SUBLATTICE IMBALANCE AND ZERO MODES OF HYDROGENATED GRAPHENE
Solution key

PROBLEM

A hydrogen atom bound to a carbon atom of graphene removes that atom's p_z orbital, with its one π electron, from the π system. Hydrogen removes n_A such orbitals from sublattice A and n_B from sublattice B of a finite lattice that had equally many sites on both. Hopping joins nearest neighbours only. Show by two methods that

(i) at least |n_A − n_B| one-electron states per spin have zero energy;
(ii) with on-site repulsion U > 0, one electron per remaining site and a connected remaining lattice, the ground state has total spin S₀ = |n_A − n_B|/2 and is unique up to its 2S₀ + 1 spin orientations.

Apply the result to an ortho pair: two H atoms on neighbouring carbon atoms.

PART 0. MODEL AND NOTATION

The remaining lattice has N_A and N_B sites, N = N_A + N_B in all. The original lattice was balanced, so |N_A − N_B| = |n_A − n_B|. Energies are measured from the p_z level. With t > 0,

H = −t Σ_⟨ij⟩σ (c†_iσ c_jσ + c†_jσ c_iσ) + U Σ_i (n_i↑ − ½)(n_i↓ − ½).

At fixed electron number N this differs from the form with U Σ n_i↑ n_i↓ by a constant.

The one-electron matrix h links A to B only:

h = [ 0  T ; Tᵀ  0 ],  T an N_A × N_B matrix.

Matrix form of half-filled states. Let ε_i = +1 on A and −1 on B. Define d_i by c_i↓ = ε_i d†_i, so that n_i↓ − ½ = −(d†_i d_i − ½). Across a bond ε_i ε_j = −1, hence

−t c†_i↓ c_j↓ = +t d_i d†_j = −t d†_j d_i.

The d particles hop exactly as the ↑ electrons do, and the interaction changes sign.

With n ↑ electrons there are N − n ↓ electrons, hence n d particles. Let |v⟩ be the state with every site filled by one ↓ electron. A half-filled state is

Ψ = Σ_XY W_XY Π_{i∈X} c†_i↑ Π_{j∈Y} d†_j |v⟩,

where X and Y are sets of n sites and products follow a fixed site order. Let K be the real symmetric hopping matrix of n spinless fermions on these sets, and m_i the diagonal matrix with entry +½ if site i is in X and −½ if not. Then

H acts as  W → KW + WK − U Σ_i m_i W m_i.  (1)

The squared norm of Ψ is Tr W†W. Take n = N/2 for even N and n = (N + 1)/2 for odd N, which is S^z = 0 or ½. Every spin multiplet has exactly one member in this sector. Let E₀ be the lowest energy there. If W solves HW = E₀W, so does W†, because K and m_i are Hermitian. The ground states are therefore spanned by Hermitian matrices W, called ground matrices below.

Lemma. On a connected lattice, a subspace of the n-fermion space that K and all m_i map into itself is {0} or the whole space.

Proof. The product of (½ + m_i) over i in X and (½ − m_i) over i not in X projects onto the single configuration |X⟩. A nonzero invariant subspace therefore contains some |X⟩. K|X⟩ is a sum, with coefficients ±t, of the distinct configurations reached by moving one particle along one bond, so each of these lies in the subspace too. Such moves reach every configuration. To empty site x and fill a vacant site y, take a path from x to y, move the particle nearest to y along it into y, then the next one into the site just vacated, and so on until x is empty. ∎

PART 1. FIRST DERIVATION: RANK COUNTING AND ENERGY MINIMISATION

Zero modes

Write a one-electron state as (φ_A, φ_B). The equation hφ = 0 splits into

Tφ_B = 0 and Tᵀφ_A = 0.

Let r be the rank of T. By the rank–nullity theorem the first equation has N_B − r independent solutions and the second N_A − r. The number of zero modes is

z = N_A + N_B − 2r.

Since r ≤ min(N_A, N_B), z ≥ |N_A − N_B| = |n_A − n_B|. This is (i).

A unique ground state for every U > 0

For Hermitian W with Tr W² = 1, equation (1) gives the energy

E(W) = 2 Tr KW² − U Σ_i Tr m_i W m_i W.

Let W have eigenvalues w_k and orthonormal eigenvectors v_k, and let |W| have eigenvalues |w_k| with the same eigenvectors. Then |W|² = W², and

Tr m_i W m_i W = Σ_kl w_k w_l |v_k† m_i v_l|² ≤ Σ_kl |w_k||w_l| |v_k† m_i v_l|².

Hence E(|W|) ≤ E(W). If W is a ground matrix, so is |W|, and Y± = |W| ± W are each zero or a ground matrix without negative eigenvalues.

Let Y be a nonzero ground matrix without negative eigenvalues, and suppose Yv = 0. Take the expectation value of

KY + YK − U Σ_i m_i Y m_i = E₀Y

in v. What remains is Σ_i (m_i v)† Y (m_i v) = 0. Every term is nonnegative, so Y m_i v = 0 for each i. Applying the same equation to v then leaves YKv = 0. The null space of Y is thus invariant under K and all m_i. By the lemma it is {0}, because Y ≠ 0. So Y is invertible.

Now Y₊Y₋ = |W|² − W² = 0. Two invertible matrices cannot have product zero, so one of Y± vanishes and W = ±|W|. Every ground matrix is therefore positive definite or negative definite. Two independent ones could be chosen orthogonal, Tr W₁W₂ = 0. But the trace of a product of two positive definite matrices is positive, and a change of sign of either matrix leaves it nonzero. The ground state in the sector is unique.

Its spin

H commutes with total spin, so the unique ground state has a definite S. A nondegenerate eigenstate of a finite matrix varies continuously with U, while S(S + 1) takes discrete values. S is therefore the same for all U > 0 and may be found at large U.

For U → ∞ the low-energy states have one electron per site. Take one bond with two electrons and the interaction written as U Σ n_i↑ n_i↓. The triplet cannot hop and has energy 0. The singlet couples to the symmetric doubly occupied state through

[ 0  −2t ; −2t  U ],

with lower eigenvalue e = ½[U − √(U² + 16t²)] and Ue → −4t². In second order on the lattice an electron hops across one bond and the single occupancy is restored across the same bond, so the leading Hamiltonian is

H_eff = (4t²/U) Σ_⟨ij⟩ (S_i·S_j − ¼).

The bracket is −1 for a singlet and 0 for a triplet, as required. The Lieb–Mattis theorem applies to a finite connected bipartite lattice with positive exchange between the sublattices: the ground spin is |N_A − N_B|/2, and the ground multiplet is unique. For sufficiently large U the corrections to H_eff are smaller than the gap above this multiplet. Hence S = |N_A − N_B|/2 at large U, and so for every U > 0. This is (ii).

PART 2. SECOND DERIVATION: CHIRALITY TRACE AND IMAGINARY TIME

Zero modes

Let Γ be +1 on A sites and −1 on B sites. Because h links A to B only, ΓhΓ = −h. If hψ = Eψ, then h(Γψ) = −E(Γψ). For E ≠ 0 the states ψ and Γψ belong to different eigenvalues and are orthogonal, so ⟨ψ|Γ|ψ⟩ = 0.

Evaluate the trace of Γ in the eigenbasis of h. Only zero modes contribute. Γ maps the zero-mode space into itself and has eigenvalues ±1 there, with multiplicities z₊ and z₋. In the site basis the trace is N_A − N_B. Therefore

z₊ − z₋ = N_A − N_B,
z = z₊ + z₋ ≥ |z₊ − z₋| = |n_A − n_B|.

This is (i) again, and it shows that the zero modes on the majority sublattice outnumber those on the other by exactly |n_A − n_B|.

A reference state of spin S₀

Label the sublattices so that N_A ≥ N_B. In the sector chosen in Part 0 let R be the diagonal matrix

R_XX = a!(N_A − a)!,  a = number of A sites in X.

Every diagonal entry is positive, so R is positive definite. To find its spin, use

S⁺ = Σ_i c†_i↑ c_i↓ = Σ_i ε_i c†_i↑ d†_i.

S⁺ adds a pair on a vacant site with sign ε_i, and S⁻ removes one with the same sign. Pair operators commute. Rearranging them into the fixed order of Part 0 costs a sign that depends on n alone, so pair states may be used for the calculation.

Let R_n be the state with these coefficients for n pairs. In S⁺R_n, a configuration with a pairs on A and b on B, where a + b = n + 1, has the coefficient

a·(a − 1)!(N_A − a + 1)! − b·a!(N_A − a)! = (N_A − n) a!(N_A − a)!.

So S⁺R_n = (N_A − n)R_{n+1}. In S⁻R_{n+1}, with a + b = n, the coefficient is

(N_A − a)(a + 1)!(N_A − a − 1)! − (N_B − b) a!(N_A − a)! = (n + 1 − N_B) a!(N_A − a)!.

So S⁻R_{n+1} = (n + 1 − N_B)R_n. Put M = S^z = n − N/2 and S₀ = (N_A − N_B)/2. Then

S²R_n = [S⁻S⁺ + M(M + 1)]R_n = [(S₀ − M)(S₀ + M + 1) + M(M + 1)]R_n = S₀(S₀ + 1)R_n.

The reference state has spin S₀.

Imaginary time keeps matrices nonnegative

Expand exp(−τH), with H from equation (1), in powers of U:

e^{−τH}W = e^{−τK} W e^{−τK} + U Σ_i ∫₀^τ ds A_i(s) W A_i(s)† + …,
A_i(s) = e^{−(τ−s)K} m_i e^{−sK}.

The term of order k has weight U^k and k factors m_i in each A. Every term has the form AWA† with a positive weight. If W has no negative eigenvalue, neither has e^{−τH}W.

A ground state of spin S₀ exists

Let Ψ be a ground matrix with Tr Ψ² = 1. Its eigenvalues lie between −1 and 1. With ρ the smallest diagonal entry of R, the matrices R ± ρΨ have no negative eigenvalue. Apply e^{−τ(H−E₀)} and let τ → ∞. Ψ is unchanged and R tends to its projection G onto the ground space, so G ± ρΨ have no negative eigenvalue. If G were zero, both Ψ and −Ψ would have none, which would force Ψ = 0. Hence G ≠ 0. Since H commutes with S², G has spin S₀. Adding G + ρΨ and G − ρΨ shows that G itself has no negative eigenvalue.

There is no other

Let Y be a ground matrix without negative eigenvalues and let Yv = 0. Then v†Yv = v†e^{−τ(H−E₀)}Yv = 0 for every τ > 0. By the expansion of e^{−τH}W in powers of U this is a sum and integral of nonnegative terms v†AYA†v, which are continuous in the times, so each vanishes and YA†v = 0 for every A. The exponentials are analytic in the times. Differentiating with respect to them shows that Y annihilates v after any product of K's and m_i's has acted on it. These vectors span an invariant subspace. If v ≠ 0, the lemma makes it the whole space, and Y = 0. A nonzero Y is thus positive definite, and so is G.

Let Ψ be any ground matrix, with its sign chosen so that it has a positive eigenvalue. Increase c from 0 until G − cΨ first acquires a zero eigenvalue. At that c the matrix G − cΨ has no negative eigenvalue but is singular, so it must vanish. Thus Ψ = G/c has spin S₀. The ground state in the sector is unique and has spin |n_A − n_B|/2, which is (ii).

PART 3. THE ORTHO PAIR

Neighbouring carbon atoms lie on opposite sublattices, so n_A = n_B = 1. The bound (i) is zero: the imbalance enforces no zero mode. By (ii) the half-filled ground state is a singlet if the remaining lattice is connected.

A lower bound of zero does not by itself exclude zero modes. Take as a model a periodic honeycomb lattice of 4 × 4 cells.

Before hydrogenation T has eigenvalues −t(1 + e^{ip} + e^{iq}), with p and q multiples of π/2. The bracket vanishes only for phases ±2π/3, which do not occur, so T is invertible. Remove A site a and its neighbour b. By the cofactor formula the new block T′ obeys

|det T′| = |det T| · |(T⁻¹)_ba|.

Rotation by a third of a turn about a permutes its three neighbours, so their elements of T⁻¹ have one common value g. The equation (TT⁻¹)_aa = 1 reads −3tg = 1. Hence

|det T′| = |det T|/(3t) ≠ 0,

and the ortho pair leaves no zero mode in this model. For an assumed t = 3 eV the levels nearest to zero lie at ±1.45 eV.

The remaining lattice is connected. The four hexagons that touch the removed bond have a closed outline, which contains all four other neighbours of the pair. Any path through a removed site can be rerouted along it. Result (ii) then gives S = 0 for every U > 0.

Contrast: a meta pair puts both H atoms on one sublattice, n_A = 2 and n_B = 0. Two rows of the invertible T are deleted, its rank becomes N_A = N_B − 2, and exactly two zero modes appear. On a connected remainder the ground spin is 1.

Check of the spin rule on small clusters, with the same t and an assumed U = 9 eV:

– An ortho pair on a six-site ring leaves a four-site chain with N_A = N_B = 2. Diagonalisation puts the lowest S^z = 1 state 1.94 eV above the lowest S^z = 0 state. The ground state is a singlet.
– A star of one B site bonded to three A sites has imbalance 2. Its lowest energies for S^z = 0 and S^z = 1 coincide and lie below the S^z = 2 energy. The ground spin is 1.

The chain's S^z = 1 curve stays above zero over the whole range of U, whereas the star's S^z = 1 curve lies at zero and only its S^z = 2 curve is raised: the ground spins remain 0 and 1 as the repulsion changes. Each curve gives the lowest energy in its S^z sector, measured from the lowest S^z = 0 energy of the same cluster, with t = 3 eV held fixed.

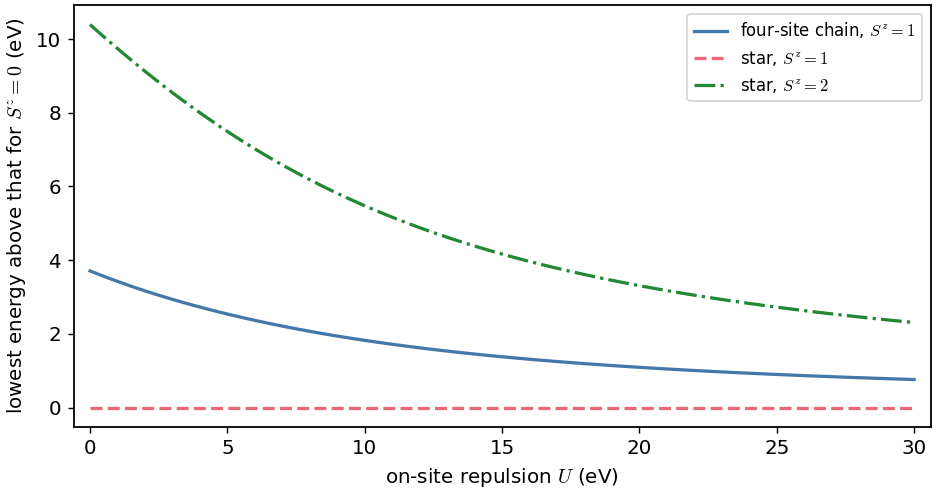

PART 4. WHAT EACH ROUTE ASSUMES

Common to both. Each bound H atom removes one p_z orbital and one π electron. Hopping joins opposite sublattices only, and all remaining sites have the same p_z energy. Part (i) needs neither connectedness nor equal hopping strengths, since T was arbitrary in both derivations of the zero modes. Part (ii) uses a finite connected lattice, real hopping, half filling and the same U > 0 on every site. Both spin proofs start from the matrix form (1) and the lemma of Part 0.

First route. Zero modes: the rank–nullity theorem. Spin: the variational principle, continuity in U, the second-order Hamiltonian at large U, and the Lieb–Mattis theorem for the Heisenberg model.

Second route. Zero modes: the sign change of h under Γ and the basis independence of the trace. Spin: the positive weights U^k of the imaginary-time series and the explicit state R. It works at the given U and uses neither a large-U limit nor the Lieb–Mattis theorem.